\section{Polarisation contrast missed by a low-aperture aerial-image microscope}

A projection lens and a mask microscope can collect the same two diffracted beams from a mask and yet form images of different contrast, because they recombine the beams at different angles. We derive the factor between the two contrasts twice: first by adding electric field vectors, then from a differential identity for the scalar wave equation.

\subsection{Geometry and conventions}

Fields vary in time as $e^{-i\omega t}$, and $\lambda$ is the vacuum wavelength. The image medium is homogeneous, isotropic, lossless and non-magnetic, with refractive index $n$, permittivity $\varepsilon=n^2\varepsilon_0$, impedance $Z=\sqrt{\mu_0/\varepsilon}$ and wavenumber $k=2\pi n/\lambda$. The optical axis is $z$ and the mask lines run along $y$. Two mutually coherent plane waves reach the image symmetrically, with wave vectors
\begin{equation}
\mathbf k_\pm=(\pm q,\,0,\,\beta),\qquad q=k\sin a,\qquad \beta=k\cos a,
\label{eq:pc-k}
\end{equation}
where $0<a<\pi/2$ is the half-angle in the image medium. The beams travel at the numerical aperture $\mathrm{NA}=n\sin a$, and their fringes have the period $p=\pi/q=\lambda/(2\,\mathrm{NA})$.

In TE polarisation the electric field lies along $y$, and $A_\pm$ denote the complex amplitudes of $E_y$. In TM polarisation the magnetic field lies along $y$, and $A_\pm$ denote the amplitudes of $ZH_y$. The recording medium and the camera are both taken to respond to $I=|\mathbf E|^2$, which we call the image. Its contrast is $V=(I_{\max}-I_{\min})/(I_{\max}+I_{\min})$.

Adding the amplitudes as scalars gives the scalar image
\begin{equation}
S(x)=\left|A_+e^{iqx}+A_-e^{-iqx}\right|^2=\bar S\,[1+V_0\cos(2qx+\varphi)],
\label{eq:pc-scalar}
\end{equation}
with mean $\bar S=|A_+|^2+|A_-|^2$, contrast $V_0=2|A_+A_-|/\bar S$ and phase $\varphi=\arg(A_+/A_-)$. Equal beams have $V_0=1$. We shall find that the true image has the form
\begin{equation}
I(x)=\bar S+g\,[S(x)-\bar S],\qquad V=|g|\,V_0 .
\label{eq:pc-form}
\end{equation}
The factor $g$ carries a sign: a negative value means that bright and dark fringes have changed places.

The projection lens reduces the mask pattern by a factor $M$. The microscope uses the same illumination and the same mask-side aperture, and magnifies the pattern by a factor $m$ onto a camera in air; primes mark quantities at the camera. Both instruments are free of aberrations, carry TE into TE and TM into TM, and multiply all the amplitudes by a common factor. The two images, compared at points conjugate to the same mask point, therefore share $V_0$ and $\varphi$. For mixed light, $w$ is the TM fraction of the mean image intensity, and the ratio $A_+/A_-$ is taken to be the same for both polarisations. Unpolarised light with equal TE and TM intensities at the image has $w=1/2$.

\subsection{First derivation: addition of field vectors}

A plane wave travelling along the unit vector $\hat{\mathbf k}$ has $\mathbf E=Z\mathbf H\times\hat{\mathbf k}$. The unit vectors of the electric field in the two beams are thus
\begin{equation}
\mathbf e^{\mathrm{TE}}_\pm=(0,\,1,\,0),\qquad
\mathbf e^{\mathrm{TM}}_\pm=(\cos a,\,0,\,\mp\sin a).
\label{eq:pc-vectors}
\end{equation}
In either polarisation the total field is
\begin{equation}
\mathbf E=\left(A_+\mathbf e_+e^{iqx}+A_-\mathbf e_-e^{-iqx}\right)e^{i\beta z}.
\end{equation}
The TE vectors are parallel, so that $I_{\mathrm{TE}}=S$ and $g_{\mathrm{TE}}=1$. The TM field has two components,
\begin{align}
E_x&=\cos a\left(A_+e^{iqx}+A_-e^{-iqx}\right)e^{i\beta z},\\
E_z&=-\sin a\left(A_+e^{iqx}-A_-e^{-iqx}\right)e^{i\beta z}.
\end{align}
The transverse component contains the sum of the two waves and the axial component their difference. Their squared moduli are
\begin{align}
|E_x|^2&=\bar S\cos^2a\,[1+V_0\cos(2qx+\varphi)],\\
|E_z|^2&=\bar S\sin^2a\,[1-V_0\cos(2qx+\varphi)].
\end{align}
The axial component forms a second set of fringes, displaced by half a period, whose maxima fall on the minima of the first. Adding the two gives
\begin{equation}
I_{\mathrm{TM}}=\bar S\,[1+V_0\cos 2a\,\cos(2qx+\varphi)].
\label{eq:pc-tm}
\end{equation}
Hence $g_{\mathrm{TM}}=\cos 2a=1-2\sin^2a$, which is the scalar product $\mathbf e^{\mathrm{TM}}_+\cdot\mathbf e^{\mathrm{TM}}_-$. Equal TM beams have the contrast $|\cos 2a|$. At $a=\pi/4$ their fields are perpendicular and the fringes vanish; at larger angles the fringes are reversed.

By Eq.~\eqref{eq:pc-vectors}, each TE vector is perpendicular to each TM vector. The two polarisations therefore produce no cross term in $|\mathbf E|^2$, whatever their mutual coherence, and mixed light gives $I=(1-w)I_{\mathrm{TE}}+wI_{\mathrm{TM}}$. The signed factors combine with the same weights:
\begin{equation}
g=(1-w)+w\cos 2a=1-2w\sin^2a .
\label{eq:pc-g1}
\end{equation}
For $w=1/2$ this is $\cos^2a$.

It remains to find the angle at the camera. Let $\theta$ be the half-angle of the beams on the mask side, in air. The Abbe sine condition, applied to each instrument, gives
\begin{equation}
\sin\theta=\frac{\mathrm{NA}}{M},\qquad
\sin a'=\frac{\sin\theta}{m}=\frac{\mathrm{NA}}{Mm}.
\label{eq:pc-sine}
\end{equation}
The camera image obeys Eq.~\eqref{eq:pc-g1} with $a'$ in place of $a$, so that $g'=1-2w\sin^2a'$. For $a'<\pi/4$ this is positive, and $V_0$ cancels from the ratio of the contrasts:
\begin{equation}
\frac{V_{\mathrm{wafer}}}{V_{\mathrm{mic}}}
=\frac{|1-2w\sin^2a|}{1-2w\sin^2a'} .
\label{eq:pc-ratio}
\end{equation}
Matching $\theta$ makes the two instruments collect the same beams, but the factor $g$ is set by the angle at which each recombines them.

\subsection{Second derivation: an identity for the wave equation}

This route uses neither polarisation vectors nor ray angles. For fields independent of $y$, Maxwell's equations
\begin{equation}
\nabla\times\mathbf E=i\omega\mu_0\mathbf H,\qquad
\nabla\times\mathbf H=-i\omega\varepsilon\mathbf E
\end{equation}
separate into one set for $(E_y,H_x,H_z)$ and one for $(H_y,E_x,E_z)$. Write $u=E_y$ in the first, the TE case, and $u=ZH_y$ in the second, the TM case. Eliminating the other two components gives, in both cases,
\begin{equation}
\nabla^2u+k^2u=0,\qquad \nabla^2=\partial_x^2+\partial_z^2 .
\label{eq:pc-helm}
\end{equation}
The scalar image is $S=|u|^2$, and in the TE case it is the image itself. In the TM case the second Maxwell equation, with $\omega\varepsilon Z=k$, gives
\begin{equation}
\mathbf E=\frac{i}{k}\,(-\partial_zu,\,0,\,\partial_xu),\qquad
I_{\mathrm{TM}}=\frac{|\nabla u|^2}{k^2}.
\label{eq:pc-grad}
\end{equation}
The squared gradient can be expressed through $S$. By the product rule and Eq.~\eqref{eq:pc-helm}, with $k^2$ real,
\begin{equation}
\nabla^2|u|^2=2|\nabla u|^2+2\,\mathrm{Re}\,(u^*\nabla^2u)
=2|\nabla u|^2-2k^2|u|^2 .
\end{equation}
Substitution in Eq.~\eqref{eq:pc-grad} yields
\begin{equation}
I_{\mathrm{TM}}=S+\frac{1}{2k^2}\nabla^2S .
\label{eq:pc-identity}
\end{equation}
The TE and TM sets share no component of $\mathbf E$, so their images add. When both have the same scalar image apart from the weights $1-w$ and $w$, the sum is
\begin{equation}
I=S+\frac{w}{2k^2}\nabla^2S .
\label{eq:pc-filter}
\end{equation}

Now impose the symmetry. The two beams have a common axial wavenumber, so $u=f(x)e^{i\beta z}$ and $S=|f|^2$ is independent of $z$. With subscripts denoting derivatives, Eq.~\eqref{eq:pc-helm} becomes $f_{xx}+q^2f=0$, where $q^2=k^2-\beta^2$. This oscillator equation has the first integral
\begin{equation}
W=|f_x|^2+q^2|f|^2,\qquad
\frac{dW}{dx}=2\,\mathrm{Re}\left[f_x^*\,(f_{xx}+q^2f)\right]=0 .
\end{equation}
It follows that
\begin{equation}
S_{xx}=2|f_x|^2-2q^2|f|^2=2W-4q^2S=-4q^2\,(S-\bar S),
\label{eq:pc-osc}
\end{equation}
where $\bar S=W/(2q^2)$. The scalar image thus oscillates about the mean $\bar S$ with the period $p=\pi/q$, and its modulated part is an eigenfunction of the Laplacian. Inserting Eq.~\eqref{eq:pc-osc} into Eq.~\eqref{eq:pc-filter} leaves the mean unchanged and reproduces the form~\eqref{eq:pc-form}, with
\begin{equation}
g=1-\frac{2wq^2}{k^2}=1-\frac{w\lambda^2}{2n^2p^2}.
\label{eq:pc-g2}
\end{equation}

Here the departure of $g$ from unity is set by the ratio of the wavelength in the medium to the fringe period. A pattern of period $p$ on the wafer has the period $Mp$ on the mask side and $p'=Mmp$ on the camera, while the vacuum wavelength stays the same. Applying Eq.~\eqref{eq:pc-g2} to both images gives
\begin{equation}
\frac{V_{\mathrm{wafer}}}{V_{\mathrm{mic}}}
=\frac{\left|1-w\lambda^2/(2n^2p^2)\right|}{1-w\lambda^2/(2M^2m^2p^2)} .
\label{eq:pc-ratio2}
\end{equation}
Since $\lambda/(2np)=\sin a$ and $\lambda/(2Mmp)=\sin a'$, this is Eq.~\eqref{eq:pc-ratio}.

\subsection{The correction and its size}

The microscope falls short of the scalar contrast by the fraction $1-g'=2w\,\mathrm{NA}^2/(Mm)^2$, which tends to zero as the magnification grows. In that limit equal beams have unit contrast on the camera, and
\begin{equation}
\frac{V_{\mathrm{wafer}}}{V_{\mathrm{mic}}}\longrightarrow
\begin{cases}
1 & \text{TE},\\
|1-2\sin^2a| & \text{TM},\\
\cos^2a & \text{unpolarised}.
\end{cases}
\label{eq:pc-result}
\end{equation}
At finite magnification these values are too small by the fraction $1-g'$ of the full ratio~\eqref{eq:pc-ratio}.

Take beams at $\mathrm{NA}=0.85$ in air and $\lambda=193$~nm, so that $p=113.5$~nm. For the model instruments assume a reduction $M=4$ and a magnification $m=150$. The half-angles are then $58.2^\circ$ at the wafer, $12.3^\circ$ at the mask and $0.0812^\circ$ at the camera. The table gives the microscope's shortfall in parts per million (ppm), the signed factor at the wafer and the ratio~\eqref{eq:pc-ratio}.

\begin{center}
\begin{tabular}{lcccc}
\hline
Polarisation & $w$ & $1-g'$ (ppm) & $g$ & $V_{\mathrm{wafer}}/V_{\mathrm{mic}}$\\
\hline
TE & $0$ & $0$ & $1$ & $1$\\
Unpolarised & $1/2$ & $2.01$ & $0.2775$ & $0.2775$\\
TM & $1$ & $4.01$ & $-0.445$ & $0.445$\\
\hline
\end{tabular}
\end{center}

The microscope overstates the wafer contrast by a factor of 2.25 in TM light and 3.60 in unpolarised light. It also misses a reversal: the period is below the value $\lambda/(\sqrt2\,n)=136.5$~nm at which $g_{\mathrm{TM}}$ changes sign, so the TM fringes at the wafer are bright where the camera shows them dark. The reversed TM fringes oppose the TE fringes, and here the unpolarised contrast is lower than either. The signed factors must therefore be averaged before the modulus is taken. At the TM fraction $w=1/(2\sin^2a)=0.692$ the wafer image is uniform.

The wafer and the camera are compared in the plot through their signed factors $g$ and $g'$ as functions of NA, for images in air with $M=4$ and $m=150$. Even in TM light the camera factor stays indistinguishable from the TE value of unity, whereas at the wafer the unpolarised factor $\cos^2a$ falls towards zero and the TM factor $\cos 2a$ changes sign at $\mathrm{NA}=0.707$. The example at $\mathrm{NA}=0.85$ lies beyond this crossing, where the TM fringes are reversed.

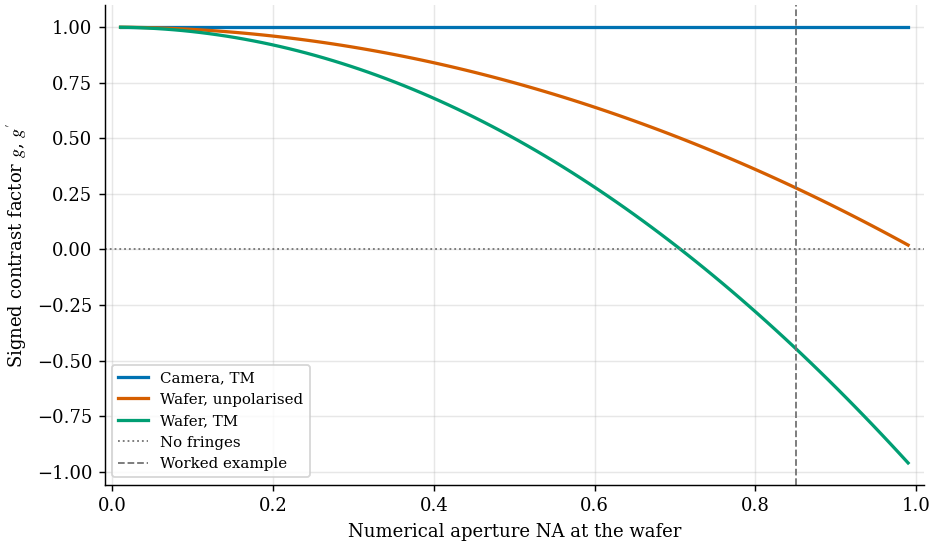

The angle in Eq.~\eqref{eq:pc-result} belongs to the medium in which the image is recorded. Let the beams pass from air through a plane surface into a semi-infinite, lossless model resist of assumed index $n_r=1.7$. The wavenumber $q$ is conserved, so $\sin a_r=\mathrm{NA}/n_r$, and the TM factor becomes $\cos 2a_r=0.500$, without reversal. The Fresnel transmission coefficients for the electric field amplitude are
\begin{equation}
t_{\mathrm{TE}}=\frac{2\cos a}{\cos a+n_r\cos a_r},\qquad
t_{\mathrm{TM}}=\frac{2\cos a}{n_r\cos a+\cos a_r},
\end{equation}
with $a$ the angle in air. Each applies to both beams alike and leaves $V_0$ unchanged, but the two alter the mixture. Light that is unpolarised in air has $w_r=t_{\mathrm{TM}}^2/(t_{\mathrm{TE}}^2+t_{\mathrm{TM}}^2)=0.563$ in the resist. Equation~\eqref{eq:pc-g1} then gives $g=0.719$, against $\cos^2a_r=0.750$ for equal intensities inside the resist.

\subsection{What each route assumes}

The first route assumes that the field is given as a sum of transverse plane waves with real wave vectors and known polarisation vectors. It links the instruments through the sine condition. Its central step, the scalar product of two polarisation vectors, does not need the symmetry: TM beams at signed angles $a_1$ and $a_2$ in the $xz$ plane give the factor $\cos(a_1-a_2)$.

The second route assumes a field independent of $y$ in a source-free region where $k^2$ is constant and real. It links the instruments through the scaling of the period. Equation~\eqref{eq:pc-identity} needs no decomposition into plane waves and holds for any number of beams. The symmetry enters when $S$ is taken to be independent of $z$. For beams at $a_1$ and $a_2$ the fringe wave vector $\Delta\mathbf k$ satisfies $|\Delta\mathbf k|^2=2k^2[1-\cos(a_1-a_2)]$, and the identity gives the factor $1-|\Delta\mathbf k|^2/(2k^2)=\cos(a_1-a_2)$, in agreement with the first route. For an asymmetric pair $\Delta\mathbf k$ has an axial component, which Eq.~\eqref{eq:pc-g2}, written with the lateral period, does not contain.

Both routes assume that the two beams are mutually coherent and that the instruments preserve their relative amplitude and polarisation. The single factor for mixed light assumes in addition the same $V_0$ and $\varphi$ in TE and TM, as holds when the ratio $A_+/A_-$ is the same. If the mask gives different values of $V_0$ or $\varphi$, the two images still add, and the TM modulation must be multiplied by its signed factor before the sum is formed.

Finally, both routes take the recorded quantity to be $|\mathbf E|^2$. The axial energy flux of the symmetric TM pair is
\begin{equation}
\tfrac12\,\mathrm{Re}\,(E_xH_y^*)=\frac{\cos a}{2Z}\,S(x),
\end{equation}
which has the scalar contrast $V_0$ at every half-angle. The loss of contrast in Eq.~\eqref{eq:pc-result} therefore arises from the response to $E_z$. This component carries the fraction $\sin^2a$ of the mean TM image at the wafer, but the fraction $\sin^2a'$ at the camera.